\section*{When a gradient correction favours a process}

\textbf{Student.} A gradient correction with the sign of exchange lowers the energy of every nonuniform density. It lowers the initial state and it lowers the final state. How can it be said to favour one of them?

\textbf{Lecturer.} By lowering one more than the other, and that comparison can be reduced to two numbers for each state. First the conventions. I use Hartree atomic units, so lengths are in bohr and energies in hartree unless a unit is written. Every density $n(\mathbf r)$ is positive, smooth and spin-unpolarised, including the densities of separated atoms. For a finite system, integrals run over all space and $N=\int n\,d^3r$ is the number of electrons. For a crystal, integrals and $N$ are taken per atom. A process is a change of state at fixed $N$. The local Fermi wave number, Seitz radius and reduced gradient are
\begin{equation}
k_F=(3\pi^2n)^{1/3},\qquad r_s=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad s=\frac{|\nabla n|}{2k_Fn}.
\label{eq:defs}
\end{equation}
Since $k_Fr_s=(9\pi/4)^{1/3}$, the exchange energy per electron of the uniform gas can be written
\begin{equation}
\epsilon_x=-\frac{3k_F}{4\pi}=-\frac{c}{r_s},\qquad c=\frac{3}{4\pi}\left(\frac{9\pi}{4}\right)^{1/3}=0.4582.
\label{eq:ex}
\end{equation}
My premise about the functional is that the total energy is $E_0+E_g$, where $E_0$ is the total energy in the local density approximation and
\begin{equation}
E_g[n]=-\int n\,\frac{c}{r_s}\,\mu_{\rm eff}\,s^2\,d^3r,
\label{eq:Eg}
\end{equation}
with a constant $\mu_{\rm eff}>0$.

\textbf{Student.} That looks like exchange alone. A generalised gradient approximation has a gradient term in correlation too.

\textbf{Lecturer.} It is contained in $\mu_{\rm eff}$. Let the exchange energy per electron be $\epsilon_x(1+\mu s^2)$, and let correlation gain $\beta_ct^2$ per electron, where $\mu$ and $\beta_c$ are constants, $t=|\nabla n|/(2k_sn)$ and $k_s^2=4k_F/\pi$. Then $t^2=s^2k_F^2/k_s^2=\pi k_Fs^2/4$. Equation~\eqref{eq:ex} gives $k_F=4\pi c/(3r_s)$, so the two gradient terms add up to
\begin{equation}
-\frac{c}{r_s}\mu s^2+\frac{c}{r_s}\frac{\pi^2\beta_c}{3}s^2=-\frac{c}{r_s}\mu_{\rm eff}s^2,\qquad \mu_{\rm eff}=\mu-\frac{\pi^2\beta_c}{3}.
\label{eq:mueff}
\end{equation}
I call the correction exchange-like when the exchange part outweighs the correlation part, which is the condition $\mu_{\rm eff}>0$.

\textbf{Student.} But the Perdew--Burke--Ernzerhof functional is constructed with $\mu=\pi^2\beta_c/3$. Your coefficient vanishes there.

\textbf{Lecturer.} Its terms of order $s^2$ cancel, so a positive $\mu_{\rm eff}$ cannot be deduced from the small-gradient limit of that functional. That is why I state it as a premise. Equation~\eqref{eq:Eg}, taken at all values of $s$, defines the correction we are studying. Because it is linear in $\mu_{\rm eff}$, a negative coefficient would reverse every verdict we reach.

\textbf{Student.} At all values of $s$? In an exponential tail $|\nabla n|/n$ is constant while $k_F$ goes to zero, so $s$ diverges.

\textbf{Lecturer.} The weight $n/r_s$ vanishes faster than $s^2$ grows. Introduce the two integrals
\begin{equation}
X[n]=\int n^{4/3}\,d^3r,\qquad Y[n]=\int\frac{|\nabla n|^2}{n^{4/3}}\,d^3r.
\label{eq:XY}
\end{equation}
From \eqref{eq:defs} and \eqref{eq:ex},
\begin{equation}
\frac{cn}{r_s}=\frac{3(3\pi^2)^{1/3}}{4\pi}\,n^{4/3},\qquad s^2=\frac{|\nabla n|^2}{4(3\pi^2)^{2/3}n^{8/3}}.
\label{eq:pieces}
\end{equation}
Multiplying these and integrating gives
\begin{equation}
E_g=-\mu_{\rm eff}KY,\qquad K=\frac{3}{16\pi(3\pi^2)^{1/3}}.
\label{eq:EgY}
\end{equation}
The integrand of $Y$ equals $n^{2/3}|\nabla\ln n|^2$. In an exponential or Gaussian tail the first factor decays exponentially or faster and the second grows at most as a power of the distance, so $Y$ converges. I admit those densities for which $X$ and $Y$ are finite and $Y>0$.

\subsection*{What it means to favour a process}

\textbf{Student.} Adding $E_g$ also changes the density, and that changes $E_0$. You cannot just evaluate the correction on the old density.

\textbf{Lecturer.} To first order in $\mu_{\rm eff}$ I can. Let $n_0$ make $E_0$ stationary at fixed $N$, and assume that the stationary density of $E_0+E_g$ is $n_0+\delta n$, with $\delta n$ of first order in $\mu_{\rm eff}$. Then
\begin{equation}
\delta E=\int\frac{\delta E_0}{\delta n(\mathbf r)}\bigg|_{n_0}\delta n(\mathbf r)\,d^3r+E_g[n_0]+O(\mu_{\rm eff}^2).
\label{eq:first}
\end{equation}
Stationarity at fixed $N$ makes the functional derivative a constant, and $\int\delta n\,d^3r=0$, so the first term vanishes. The change of $E_g$ caused by $\delta n$ is of second order, since $E_g$ already carries a factor $\mu_{\rm eff}$. The first-order shift of a state's energy is therefore $E_g[n_0]$. From now on all densities are such reference densities.

I say that the correction favours the process from an initial state I to a final state F when
\begin{equation}
\Delta E_g=E_g[n_{\rm F}]-E_g[n_{\rm I}]<0.
\label{eq:favour}
\end{equation}

\textbf{Student.} The process could still be uphill in total energy.

\textbf{Lecturer.} It could: the definition compares the corrected energy change with the uncorrected one. It also fixes the direction in which an equilibrium moves. Let $q$ be a coordinate along the process, with $E_0'(q_0)=0$ and $E_0''(q_0)>0$. Expanding $E_0'+E_g'=0$ about $q_0$ to first order gives
\begin{equation}
\delta q=-\frac{E_g'(q_0)}{E_0''(q_0)}.
\label{eq:shift}
\end{equation}
The equilibrium moves forward along $q$ if $E_g$ decreases in that direction.

\subsection*{Two averages and the criterion}

\textbf{Student.} You promised two numbers for each state. But $r_s$ and $s$ vary from point to point, and the average of $s^2/r_s$ need not be the square of an average of $s$ divided by an average of $r_s$.

\textbf{Lecturer.} It is if the averages are defined for that purpose. I define $\langle r_s\rangle$ as the harmonic mean over the electrons, and $\langle s\rangle$ as the root mean square weighted with the local exchange energy:
\begin{equation}
\frac{1}{\langle r_s\rangle}=\frac1N\int\frac{n}{r_s}\,d^3r,\qquad
\langle s\rangle^2=\frac{\int (n/r_s)\,s^2\,d^3r}{\int (n/r_s)\,d^3r}.
\label{eq:avg}
\end{equation}
The first definition makes $-Nc/\langle r_s\rangle$ equal to the local exchange energy. By \eqref{eq:defs} and \eqref{eq:pieces}, the averages follow from the two integrals:
\begin{equation}
\langle r_s\rangle=\left(\frac{3}{4\pi}\right)^{1/3}\frac{N}{X},\qquad
\langle s\rangle^2=\frac{Y}{4(3\pi^2)^{2/3}X}.
\label{eq:avgXY}
\end{equation}
Now multiply the two definitions in \eqref{eq:avg}. The integral of $n/r_s$ cancels, leaving $1/N$ times the integral of $ns^2/r_s$ that appears in \eqref{eq:Eg}. Hence
\begin{equation}
E_g=-Nc\,\mu_{\rm eff}\,\frac{\langle s\rangle^2}{\langle r_s\rangle}.
\label{eq:factor}
\end{equation}
This is an identity for every admitted density, however widely $r_s$ and $s$ are distributed.

Along a process $N$, $c$ and $\mu_{\rm eff}$ are constant. Taking the logarithm of $-E_g$ and differentiating gives
\begin{equation}
dE_g=E_g\left(2\,\frac{d\langle s\rangle}{\langle s\rangle}-\frac{d\langle r_s\rangle}{\langle r_s\rangle}\right).
\label{eq:dE}
\end{equation}
Since $E_g<0$, we have $dE_g<0$ if and only if the bracket is positive. The correction therefore drives the change forward if and only if
\begin{equation}
\boxed{\;\frac{d\langle s\rangle}{\langle s\rangle}>\frac{d\langle r_s\rangle}{2\langle r_s\rangle}\;}
\label{eq:crit}
\end{equation}
The factor $1/2$ is the ratio of the powers with which $1/\langle r_s\rangle$ and $\langle s\rangle$ enter \eqref{eq:factor}. The magnitude of $\mu_{\rm eff}$ has dropped out: it sets the size of the effect, and its sign sets the direction.

\textbf{Student.} A change of crystal structure is not infinitesimal. Do I have to check your inequality all along some path?

\textbf{Lecturer.} The end points suffice. Both values of $E_g$ are negative, so \eqref{eq:favour} says that $E_g[n_{\rm F}]/E_g[n_{\rm I}]>1$. Insert \eqref{eq:factor} and take the logarithm:
\begin{equation}
\Delta\ln\langle s\rangle>\tfrac12\,\Delta\ln\langle r_s\rangle,
\label{eq:finite}
\end{equation}
where $\Delta$ means final minus initial. Equivalently, $\langle s\rangle$ must be multiplied by more than the square root of the factor that multiplies $\langle r_s\rangle$.

\subsection*{Contraction}

\textbf{Student.} Then I object to the claim that such a correction favours expansion. A larger $\langle r_s\rangle$ raises the right-hand side, so dilution works against it.

\textbf{Lecturer.} Taken without conditions that claim is false, and uniform scaling is the counterexample. Let
\begin{equation}
n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r),
\label{eq:scale}
\end{equation}
which keeps $N$ fixed and is a contraction for $\lambda>1$. At corresponding points $|\nabla n|$ gains a factor $\lambda^4$, and so does the product $k_Fn$. Thus $s$ is unchanged, while $r_s$ is divided by $\lambda$. The element $n\,d^3r$ is invariant, so \eqref{eq:avg} and \eqref{eq:factor} give
\begin{equation}
\langle s\rangle_\lambda=\langle s\rangle,\qquad \langle r_s\rangle_\lambda=\frac{\langle r_s\rangle}{\lambda},\qquad E_g[n_\lambda]=\lambda E_g[n].
\label{eq:scaled}
\end{equation}
The correction favours uniform contraction and opposes uniform dilation. More generally, \eqref{eq:crit} says that it favours a decrease of $\langle r_s\rangle$ whenever $\langle s\rangle$ rises, stays constant, or falls at less than half the fractional rate of $\langle r_s\rangle$. That is the meaning of saying that $s$ changes little. For an expansion to be favoured, the shape of the density must change so that $\langle s\rangle$ grows fast enough.

\subsection*{Atomisation}

\textbf{Student.} Pulling atoms apart is an expansion. Why should $\langle s\rangle$ win there?

\textbf{Lecturer.} I can prove that it does under one more premise: the bound density is a sum of overlapping atomic densities, $n=\sum_in_i$, each of which keeps its shape when the atoms are separated. Write $\nabla n=\sum_i\sqrt{n_i}\,(\nabla n_i/\sqrt{n_i})$. The Cauchy--Schwarz inequality gives
\begin{equation}
|\nabla n|^2\le n\sum_i\frac{|\nabla n_i|^2}{n_i}.
\label{eq:CS}
\end{equation}
Divide by $n^{4/3}$ and use $n>n_i$, which holds because the other atoms contribute positive density:
\begin{equation}
\frac{|\nabla n|^2}{n^{4/3}}\le\sum_i\frac{|\nabla n_i|^2}{n_i\,n^{1/3}}\le\sum_i\frac{|\nabla n_i|^2}{n_i^{4/3}}.
\label{eq:pointwise}
\end{equation}
The last inequality is strict wherever some $\nabla n_i$ is nonzero. Integration gives $Y[n]<\sum_iY[n_i]$, and the sum on the right is the value of $Y$ for the separated atoms. By \eqref{eq:EgY} the separated atoms have the lower $E_g$. The correction favours atomisation and so reduces the binding energy.

\textbf{Student.} And yet the density has become more dilute?

\textbf{Lecturer.} It has. The same inequality $n>n_i$ gives
\begin{equation}
X[n]=\sum_i\int n_i\,n^{1/3}\,d^3r>\sum_iX[n_i],
\label{eq:Xsuper}
\end{equation}
so by \eqref{eq:avgXY} $\langle r_s\rangle$ increases on atomisation. Since $E_g$ falls all the same, \eqref{eq:finite} shows that $\langle s\rangle$ increases by more than the square root of that factor.

For later use take a Gaussian atom with $Z$ electrons and width $\sigma$,
\begin{equation}
n_a(r)=n_pe^{-r^2/2\sigma^2},\qquad n_p=\frac{Z}{(2\pi\sigma^2)^{3/2}}.
\label{eq:atom}
\end{equation}
Here $|\nabla n_a|=rn_a/\sigma^2$. The Gaussian integrals $\int e^{-br^2}d^3r=(\pi/b)^{3/2}$ and $\int r^2e^{-br^2}d^3r=(3/2b)(\pi/b)^{3/2}$, with $b=2/(3\sigma^2)$ for $X$ and $b=1/(3\sigma^2)$ for $Y$, give
\begin{equation}
X=n_p^{4/3}\left(\frac{3\pi\sigma^2}{2}\right)^{3/2},\qquad Y=\frac{9n_p^{2/3}}{2\sigma^2}\,(3\pi\sigma^2)^{3/2}.
\label{eq:atomXY}
\end{equation}
Substitution in \eqref{eq:avgXY} with $N=Z$ yields
\begin{equation}
\langle r_s\rangle=\left(\frac{3}{4\pi Z}\right)^{1/3}\left(\frac43\right)^{3/2}\sqrt{2\pi}\,\sigma,\qquad
\langle s\rangle^2=\frac{9\pi}{\sqrt2\,(3\pi^2Z)^{2/3}}.
\label{eq:atomavg}
\end{equation}
The width cancels from $\langle s\rangle$, as the scaling law \eqref{eq:scaled} requires.

\subsection*{Bond stretching and open structures}

\textbf{Student.} Your proof compares the bound state with infinite separation. It says nothing about a small stretch.

\textbf{Lecturer.} For that I need a definite density. Put the Gaussian atoms \eqref{eq:atom} on a crystal with volume $V$ per atom and $M$ atoms at positions $\boldsymbol\tau_j$ in the cell. One atom has the Fourier transform $Ze^{-G^2\sigma^2/2}$, so the periodic sum is
\begin{equation}
n=\bar n\,(1+f),\qquad f=\sum_{\mathbf G\ne0}S_{\mathbf G}\,e^{-G^2\sigma^2/2}\,e^{i\mathbf G\cdot\mathbf r},
\label{eq:fourier}
\end{equation}
where $\bar n=Z/V$, the $\mathbf G$ are reciprocal lattice vectors, and $S_{\mathbf G}=M^{-1}\sum_je^{-i\mathbf G\cdot\boldsymbol\tau_j}$. Let $G_{\min}$ be the length of the shortest nonzero $\mathbf G$ with $S_{\mathbf G}\ne0$. Take strongly overlapping atoms, $G_{\min}\sigma\gg1$, so that $|f|\ll1$, and work to lowest order in $f$. Then $X=V\bar n^{4/3}$, and $Y$ is $V\bar n^{2/3}$ times the cell average of $|\nabla f|^2$. Parseval's theorem evaluates that average, and \eqref{eq:avgXY} becomes
\begin{equation}
\langle r_s\rangle=\left(\frac{3V}{4\pi Z}\right)^{1/3},\qquad
\langle s\rangle^2=\frac{1}{4\bar k_F^2}\sum_{\mathbf G\ne0}G^2|S_{\mathbf G}|^2e^{-G^2\sigma^2},
\label{eq:weak}
\end{equation}
with $\bar k_F=(3\pi^2\bar n)^{1/3}$.

Now stretch every bond by multiplying all lattice lengths by $L$, keeping $\sigma$ fixed. Both $G$ and $\bar k_F$ vary as $1/L$, so their ratio is constant, and so is $S_{\mathbf G}$. What changes is the exponential, whose logarithm $-G^2\sigma^2$ has the derivative $2G^2\sigma^2$ with respect to $\ln L$. Let $w_{\mathbf G}$ be the fraction of the sum in \eqref{eq:weak} contributed by $\mathbf G$. Then
\begin{equation}
\frac{d\ln\langle s\rangle}{d\ln L}=\sigma^2\sum_{\mathbf G\ne0}w_{\mathbf G}G^2\ge G_{\min}^2\sigma^2,\qquad
\frac{d\ln\langle r_s\rangle}{d\ln L}=1.
\label{eq:stretch}
\end{equation}
The criterion \eqref{eq:crit} requires the first derivative to exceed $1/2$, and the premise $G_{\min}\sigma\gg1$ ensures that it does. The correction favours the stretch, and by \eqref{eq:shift} it lengthens the equilibrium bonds of this model.

\textbf{Student.} You showed a moment ago that it opposes dilation. Now it favours dilation.

\textbf{Lecturer.} These are different changes of the density. In uniform scaling $\sigma$ grows in proportion to $L$, the product $G\sigma$ is constant, and $\langle s\rangle$ does not move. In the stretch the atoms keep their size, $G\sigma$ falls, and each Fourier amplitude in \eqref{eq:fourier} grows. The deeper modulation is what raises $\langle s\rangle$.

\textbf{Student.} And open structures? If that just means a larger volume, it is the same statement again.

\textbf{Lecturer.} Compare two structures at the same $V$, $Z$ and $\sigma$, and call the one with the smaller $G_{\min}$ the more open: its longest density wave has the greater wavelength. By \eqref{eq:weak} they share the same $\langle r_s\rangle$ at this order, so \eqref{eq:finite} asks which has the larger $\langle s\rangle$. As $\sigma$ increases, every other term of the sum vanishes exponentially relative to the terms with $G=G_{\min}$. Therefore
\begin{equation}
\frac{\langle s\rangle_{\rm F}^2}{\langle s\rangle_{\rm I}^2}\sim C\exp\left[\left(G_{\min,\rm I}^2-G_{\min,\rm F}^2\right)\sigma^2\right],
\label{eq:open}
\end{equation}
where $C>0$ does not depend on $\sigma$. If F is the more open structure, this ratio exceeds one for sufficiently large $\sigma$, and the correction favours F.

\subsection*{Diamond against $\beta$-tin silicon}

\textbf{Student.} Two crystal phases compete at equal pressure, and their volumes differ. What does the criterion say about the transition pressure?

\textbf{Lecturer.} Call the phases D and B, with volumes $V_{\rm D}>V_{\rm B}$ per atom at their uncorrected coexistence pressure, at zero temperature and with static nuclei. Each enthalpy $H=E+pV$ is stationary with respect to the density and the cell parameters. The argument of \eqref{eq:first} then shows that the correction shifts $H$ by $E_g$, and that a pressure change $\delta p$ shifts it by $V\delta p$. The enthalpies stay equal if $E_g^{\rm B}+V_{\rm B}\delta p=E_g^{\rm D}+V_{\rm D}\delta p$, so to first order
\begin{equation}
\delta p=\frac{E_g^{\rm B}-E_g^{\rm D}}{V_{\rm D}-V_{\rm B}}.
\label{eq:dp}
\end{equation}
A correction that opposes the passage to the denser phase raises the transition pressure.

For numbers, take a model of the valence density of silicon built from the Gaussian atoms. Both structures have a tetragonal cell with edges $a$, $a$ and $\gamma a$, so that $V=\gamma a^3/4$, and four atoms at the fractional positions
\begin{equation}
(0,0,0),\quad(\tfrac12,\tfrac12,\tfrac12),\quad(0,\tfrac12,\tfrac14),\quad(\tfrac12,0,\tfrac34).
\label{eq:basis}
\end{equation}
The ratio $\gamma=\sqrt2$ gives the diamond structure D, and a flattened cell gives the $\beta$-tin structure B. The assumed parameters of the model are $Z=4$, $\sigma=0.8$~\AA, $V_{\rm D}=20$~\AA$^3$, $V_{\rm B}=15$~\AA$^3$, $\gamma=0.55$ for B, and $\mu_{\rm eff}=0.05$. I take these densities and volumes as the reference states at coexistence. To separate volume from shape I add a state C, the diamond structure compressed to $V_{\rm B}$ at fixed $\sigma$.

The reciprocal vectors are $\mathbf G=(2\pi/a)(h,k,l/\gamma)$ with integers $h,k,l$. Summing over \eqref{eq:basis} gives $S_{\mathbf G}=0$ for odd $h+k+l$, and otherwise
\begin{equation}
|S_{\mathbf G}|^2=\cos^2\left[\pi\left(\frac k2+\frac l4\right)\right].
\label{eq:S}
\end{equation}
The vectors $(110)$ and $(002)$ thus drop out. The shortest remaining vector is of type $(101)$ in C, with $G_{\min}=2.21$~\AA$^{-1}$, and of type $(200)$ in B, with $G_{\min}=2.63$~\AA$^{-1}$. At equal volume diamond is the more open structure.

\textbf{Student.} But at an atomic site of D your series gives $n/\bar n=2.61$. That is no weak modulation, so you may not use \eqref{eq:weak}.

\textbf{Lecturer.} I use \eqref{eq:XY}, \eqref{eq:avgXY} and \eqref{eq:factor}, which involve no expansion in $f$. I keep the terms of \eqref{eq:fourier} with $|h|,|k|,|l|\le4$ and integrate by the midpoint rule on a $12\times12\times16$ grid over the cell. For D and B, a $14\times14\times24$ grid reproduces $Y$ within one percent. With the free atom from \eqref{eq:atomavg}, the results are

\begin{center}
\begin{tabular}{lccc}
\hline
State & $\langle r_s\rangle$ (bohr) & $\langle s\rangle$ & $E_g$ (meV per atom)\\
\hline
D, diamond & 1.87 & 0.315 & −132\\
C, compressed diamond & 1.75 & 0.238 & −80.8\\
B, $\beta$-tin & 1.79 & 0.185 & −47.8\\
Free atom & 2.28 & 0.910 & −907\\
\hline
\end{tabular}
\end{center}

The free atom has the largest $\langle r_s\rangle$ and the lowest $E_g$, as the atomisation argument requires. For the process from D to B,
\begin{equation}
\Delta\ln\langle s\rangle=-0.533,\qquad \tfrac12\,\Delta\ln\langle r_s\rangle=-0.023.
\label{eq:verdict}
\end{equation}
The first number is below the second, so \eqref{eq:finite} fails for this process and holds for its reverse. The correction favours diamond.

The mean Seitz radius $\langle r_s\rangle$ varies along the horizontal axis of the plot, which shows $\langle s\rangle$ for the four states, at $Z=4$ and $\sigma=0.8$~\AA, and the curve $\langle s\rangle\propto\langle r_s\rangle^{1/2}$ on which $E_g$ keeps its value in D. By \eqref{eq:finite} the correction favours a process from D to any state above this curve, such as the free atom, and opposes one to any state below it, such as C or B. Uniform scaling of D follows the horizontal line, which lies above the curve for contraction and below it for dilation.

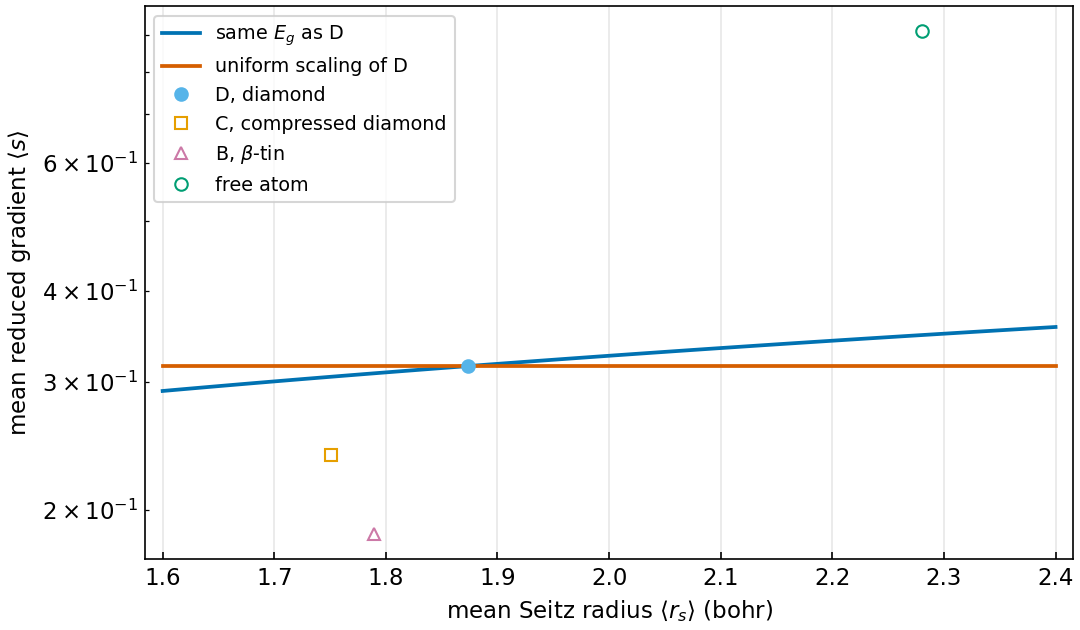

\textbf{Student.} Although going to $\beta$-tin is a contraction, which you said the correction can favour?

\textbf{Lecturer.} It would favour this one if $\langle s\rangle$ stayed fixed. Scaling the density of D uniformly to the volume $V_{\rm B}$ means $\lambda=(V_{\rm D}/V_{\rm B})^{1/3}$, and by \eqref{eq:scaled} that changes $E_g$ by −13.3 meV per atom. With atoms of fixed width, $\langle s\rangle$ falls instead. The compression from D to C raises $E_g$ by 51.5 meV per atom, and the change to the less open shape, from C to B, raises it by a further 33.0 meV. Within the model, and to first order in a constant positive $\mu_{\rm eff}$, the correction therefore raises $\beta$-tin relative to diamond by 84.6 meV per atom, and by \eqref{eq:dp} it raises the transition pressure by 2.7 GPa.